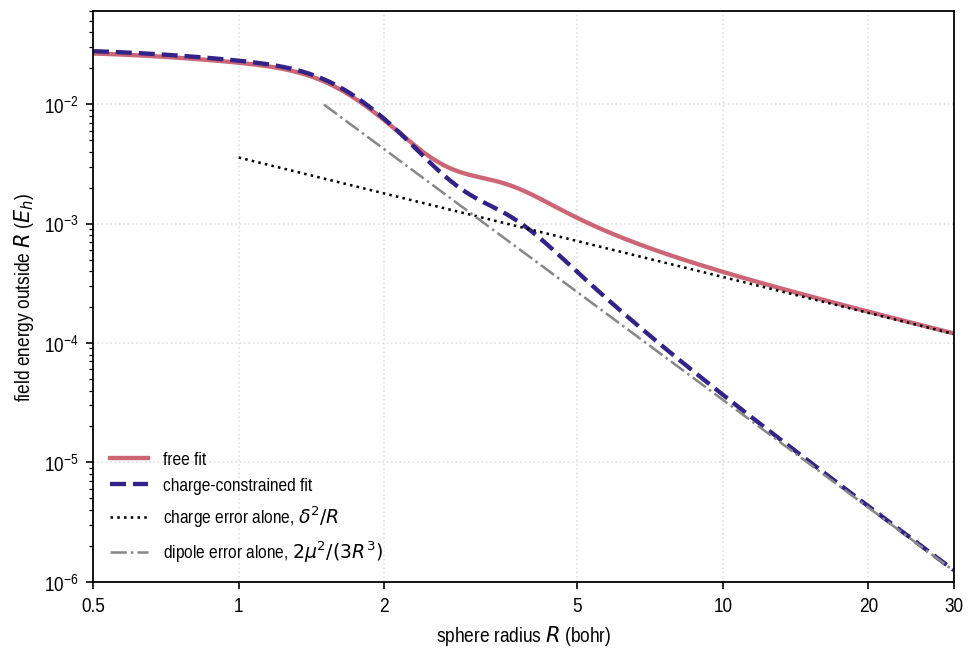

Quantum chemistry programs spend much of their time on the repulsion between electron clouds. Density fitting speeds this up by replacing each cloud with a sum of a few simple blobs. The program adjusts the amount of charge in each blob until the error, true cloud minus fitted cloud, has the least possible field energy. The figure shows how much of that energy lies outside a sphere of radius $R$, for a two-electron model fragment with a deliberately small set of four blobs. (Field energy here means $\frac{1}{4\pi}\int|\mathbf E|^2\,dV$ in atomic units, twice the usual electrostatic energy.)

The method has one important switch: must the blobs add up to exactly two electrons? The solid curve leaves them free; the dashed curve enforces the total.

The free fit's charge error can be recovered from the graph. Far away, a surplus or missing charge $\delta$ acts like a point charge, and the energy outside $R$ is $\delta^2/R$. Read the solid curve at the right-hand edge, multiply by 30 and take the square root: you get about 0.06 electron. The square hides the sign; the calculation shows that the fit holds too much charge.

With the switch on, that point-charge field is gone. What remains at long range is mainly a dipole, a slight displacement of charge, whose outside energy falls as $1/R^3$. Follow both curves from 10 to 30 bohr: the solid one drops roughly threefold, the dashed one roughly thirtyfold.

This has a price. The free fit already has the lowest total energy these blobs allow, so any extra demand that changes it must raise the total. At the left edge, where nearly all space is outside the sphere, the dashed curve is indeed slightly higher. Now find where the two curves cross. There the outside energies are equal, so the whole net cost of the constraint lies within that small sphere, about as wide as the fragment itself. The algorithm has accepted a poorer field close in to get a better one far out.

Whether that is a good bargain depends on the job. For one isolated fragment, 0.06 electron may be tolerable. But suppose a crystal is built from copies of this separately fitted fragment. Each copy's error adds a potential proportional to $1/r$, while the number of copies in a shell at distance $r$ grows as $r^2$. Each more distant shell therefore contributes *more* than the last, and the error grows without limit as the crystal gets larger. Fixing the charge of every fragment removes this growth.

The dashed curve also shows what a further setting could do. Require the correct dipole as well, and the next error, the quadrupole, would normally take over, with an outside energy falling as $1/R^5$. Tripling the radius would then cut it by $3^5 = 243$.